\section*{The ridge where two freezing fronts meet}

A molten stripe of a semiconductor film lies on flat, rigid oxide. It freezes from both edges, and the two fronts meet along its middle line. The task is to find the height profile of the solid.

\subsection*{Premises and symbols}

Let $x$ be the distance from the meeting line, so that each half of the stripe occupies $0<x<W$. Heights are measured from the oxide surface, and the liquid starts with the uniform height $h_0$. The model rests on these premises:
\begin{itemize}
\item The fronts are vertical planes that start together at $x=W$ and move inward at equal speeds. At any moment both stand at distance $s$ from the middle.
\item The liquid surface stays level, with height $H(s)$.
\item The solid formed at $x=s$ takes the height $H(s)$ and keeps it, so $h(x)=H(x)$.
\item No mass leaves the stripe, nothing flows along its length, and the densities $\rho_s$ of the solid and $\rho_l$ of the liquid are constant.
\end{itemize}

The worked example is a model film. Its stripe is 2000 nm wide, so $W$ is 1000 nm, and $h_0$ is 50 nm. The assumed densities are 2.3 g/cm$^3$ for the solid and 2.5 g/cm$^3$ for the liquid. With the abbreviation $r=\rho_s/\rho_l$ this gives $r=0.920$. 

\textbf{Predict.} The liquid is denser than the solid. Will the middle of the stripe end up as a ridge or as a groove? Write down your answer before reading on.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong, and so is its result.} Find the faulty line as you read.

\begin{quote}
Per unit length, the liquid in one half of the stripe has the volume $sH$. Let the front move by $ds$, which is negative. The new solid has the volume $H\,|ds|$. To convert this into the volume of liquid used up, multiply by the density ratio $\rho_l/\rho_s$:
\begin{equation}
d(sH)=\frac{\rho_l}{\rho_s}\,H\,ds .
\label{eq:bad}
\end{equation}
Expanding the left side gives
\begin{equation}
s\,\frac{dH}{ds}=\left(\frac{\rho_l}{\rho_s}-1\right)H .
\end{equation}
With $H(W)=h_0$ the solution is
\begin{equation}
h_{\mathrm{wrong}}(x)=h_0\left(\frac{W}{x}\right)^{a'},\qquad a'=1-\frac{\rho_l}{\rho_s}.
\label{eq:wrong}
\end{equation}
For the model film $a'=-0.0870$. The exponent is negative, so the height falls to zero at the meeting line: a groove.
\end{quote}

\subsection*{The symptom}

\textbf{Predict.} The attempt integrates its differential equation correctly. Which conserved quantity can you compute from the finished profile to test it?

Weigh the solid. Per unit length, one half of the stripe starts with the liquid mass $\rho_l h_0W$. The profile \eqref{eq:wrong} holds the solid mass
\begin{equation}
\rho_s\int_0^W h_{\mathrm{wrong}}\,dx
=\frac{\rho_s h_0W}{1-a'}
=\frac{\rho_s^2}{\rho_l}\,h_0W
=r^2\,\rho_l h_0W .
\end{equation}
The stripe would keep the fraction $r^2=0.846$ of its mass, and 15.4 \% would have vanished. This contradicts the premise that no mass leaves.

The same symptom can be read without an integral. If all the liquid becomes solid, the mean final height must be
\begin{equation}
\bar h=\frac{\rho_l}{\rho_s}\,h_0 ,
\label{eq:mean}
\end{equation}
which is 54.3 nm here and exceeds $h_0$. Yet the groove lies below $h_0$ at every $x<W$. No profile that lies below $h_0$ throughout can have a mean above $h_0$.

\subsection*{The faulty line}

The fault is in \eqref{eq:bad}. A solid volume $H\,|ds|$ has the mass $\rho_sH\,|ds|$. The liquid that supplied this mass had the volume
\begin{equation}
\frac{\rho_sH\,|ds|}{\rho_l}=r\,H\,|ds| .
\end{equation}
The conversion factor is therefore $\rho_s/\rho_l$. The attempt used it upside down.

\textbf{Predict.} For $r<1$, a new slice of solid uses up less liquid volume than the slice itself occupies. Where does the remaining liquid go, and what does that do to the level?

It is pushed toward the middle, and the level rises.

\subsection*{The mended derivation}

The mass lost by the liquid equals the mass gained by the solid:
\begin{equation}
d(\rho_l sH)=\rho_sH\,ds .
\label{eq:balance}
\end{equation}
Both sides are negative, because $ds<0$. Divide by $\rho_l\,ds$ and expand the left side:
\begin{equation}
H+s\,\frac{dH}{ds}=rH
\quad\Longrightarrow\quad
\frac{dH}{H}=-(1-r)\,\frac{ds}{s}.
\label{eq:ode}
\end{equation}

\textbf{Predict.} Integrate from $s=W$, where $H=h_0$, down to $s=x$. What is the sign of the exponent of $W/x$?

The integral is $\ln(H/h_0)=(1-r)\ln(W/x)$. Since the solid inherits the liquid height,
\begin{equation}
h(x)=h_0\left(\frac{W}{x}\right)^{a},\qquad a=1-\frac{\rho_s}{\rho_l}.
\label{eq:result}
\end{equation}
For the model film $a=0.0800$. The exponent is positive, and the profile is a ridge.

Now repeat the weighing. Because $\rho_s>0$, the exponent satisfies $a<1$ and the integral converges:
\begin{equation}
\rho_s\int_0^W h\,dx=\frac{\rho_sh_0W}{1-a}=\rho_lh_0W .
\end{equation}
All the mass is there. For $0<a<1$ the height in \eqref{eq:result} grows without bound as $x\to0$, while the cross-section of the ridge stays finite.

\subsection*{Second route: the flow at the front}

Let each front move inward at speed $v$, and let the liquid beside it move inward at the height-averaged speed $u$. Liquid then crosses the front at the relative speed $v-u$.

\textbf{Predict.} Is $u$ positive or negative when the liquid is denser than the solid?

Mass conservation at the front requires
\begin{equation}
\rho_l(v-u)=\rho_sv
\quad\Longrightarrow\quad
u=(1-r)v=a\,v .
\end{equation}
So $u$ is positive: the liquid flows away from the front, toward the middle. During $dt$ the volume $Hu\,dt$ enters the remaining liquid of half-width $s$ and lifts its level by $dH=Hu\,dt/s$. With $ds=-v\,dt$ this becomes
\begin{equation}
\frac{dH}{ds}=-\frac{u}{v}\,\frac{H}{s}=-a\,\frac{H}{s},
\end{equation}
which agrees with \eqref{eq:ode}. The inverted ratio would give $u=(1-1/r)v<0$, a flow toward the front that drains the middle.

\subsection*{Third route: freeze it slice by slice}

Divide the half-width into $N$ equal slices and freeze them one after another from the outside. Let $H_k$ be the liquid height when $k$ slices are still liquid, and let each slice freeze at the height the liquid had just before.

\textbf{Predict.} Write the mass balance for the step from $k+1$ liquid slices to $k$.

After division by the slice width it reads
\begin{equation}
\rho_l(k+1)H_{k+1}=\rho_sH_{k+1}+\rho_lkH_k
\quad\Longrightarrow\quad
H_k=H_{k+1}\left(1+\frac{a}{k}\right).
\end{equation}
Starting from $H_N=h_0$, the height with $m$ liquid slices left is
\begin{equation}
H_m=h_0\prod_{k=m}^{N-1}\left(1+\frac{a}{k}\right).
\label{eq:product}
\end{equation}
Let $N$ and $m$ grow at fixed $m/N=x/W$. The logarithm of each factor is $a/k$ plus a term of order $1/k^2$. The sum of the $1/k$ tends to $\ln(N/m)$, and the sum of the $1/k^2$ tends to zero. The product therefore tends to $(N/m)^a=(W/x)^a$, as in \eqref{eq:result}.

Take $N=1000$ and $m=100$, which places the front at $x=100$ nm. The product \eqref{eq:product} gives 60.13 nm, and the power law gives 60.11 nm.

\subsection*{How large is the error?}

\textbf{Predict.} Does the relative error of the wrong profile grow or shrink toward the meeting line?

Divide \eqref{eq:wrong} by \eqref{eq:result}:
\begin{equation}
\frac{h_{\mathrm{wrong}}(x)}{h(x)}=\left(\frac{x}{W}\right)^{1/r-r}.
\end{equation}
For $r<1$ the exponent is positive, so the ratio falls from 1 at the edge to 0 at the meeting line. The relative error grows toward the middle. At $x=100$ nm the model film gives:

\begin{center}
\begin{tabular}{lc}
Quantity & Value \\
\hline
Initial liquid height & 50 nm \\
Correct solid height & 60.1 nm \\
Wrong solid height & 40.9 nm \\
Height missed by the attempt & 19.2 nm \\
Error relative to the correct height & 31.9 \% \\
\end{tabular}
\end{center}

The slip also reverses the shape: the correct height lies above $h_0$, the wrong one below it.

The correct ridge is compared with the wrong groove in the plot of both profiles against $x$ for the model film, with $W=1000$ nm, $h_0=50$ nm and $r=0.920$ held fixed. Both curves start from $h_0$ at the edge $x=W$ and separate ever more steeply toward the middle. The plot stops short of the meeting line, where the correct height diverges.

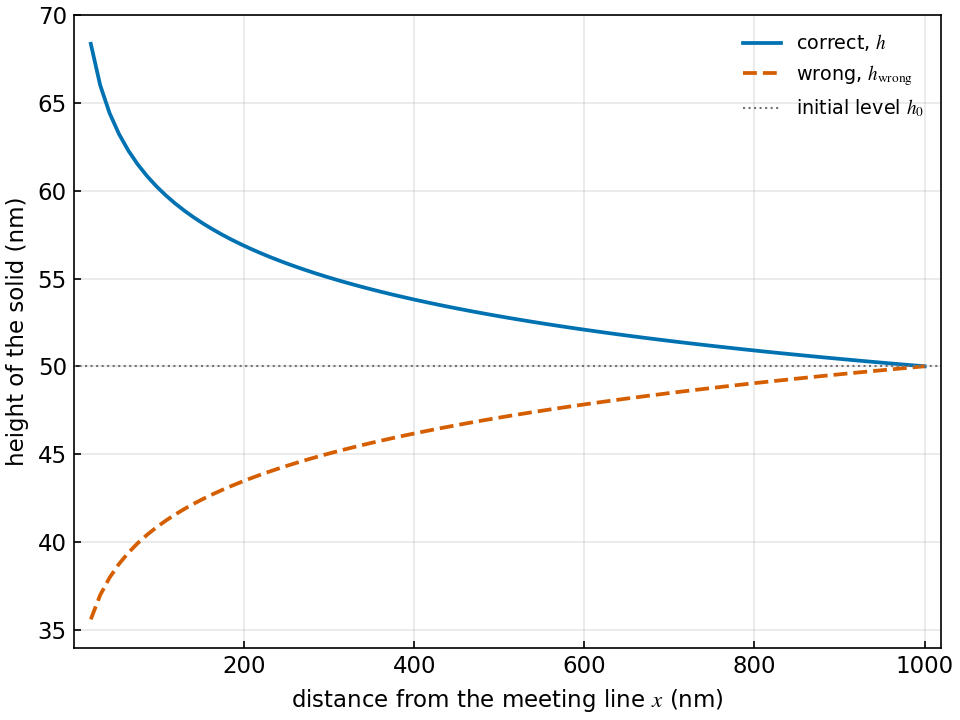

\subsection*{Try it yourself}

\textbf{1.} At what distance from the meeting line has the ridge risen to $\tfrac{11}{10}h_0$?

\emph{Answer.} Solving \eqref{eq:result} for $x$ gives
\begin{equation}
x=W\left(\frac{11}{10}\right)^{-1/a},
\end{equation}
which is 304 nm for the model film.

\textbf{2.} The height at $x=0$ diverges. What is the mean height of the solid within a finite distance $b$ of the meeting line?

\emph{Answer.} Averaging \eqref{eq:result} gives
\begin{equation}
\frac1b\int_0^b h\,dx=\frac{h(b)}{1-a}=\frac{\rho_l}{\rho_s}\,h(b).
\end{equation}
This is \eqref{eq:mean} applied to the last liquid, whose half-width is $b$ and whose height is $h(b)$. For $b=100$ nm the mean is 65.3 nm.

\textbf{3.} Exchange the two densities, so that the solid is the denser phase. What does the correct formula predict now?

\emph{Answer.} The exponent becomes $1-\rho_l/\rho_s$, written with the original densities. This is the $a'$ of the wrong attempt, and the profile is a groove. The attempt thus solved the problem of a different film, one whose solid and liquid densities are interchanged. If the densities are equal, $a=0$ and the solid is flat.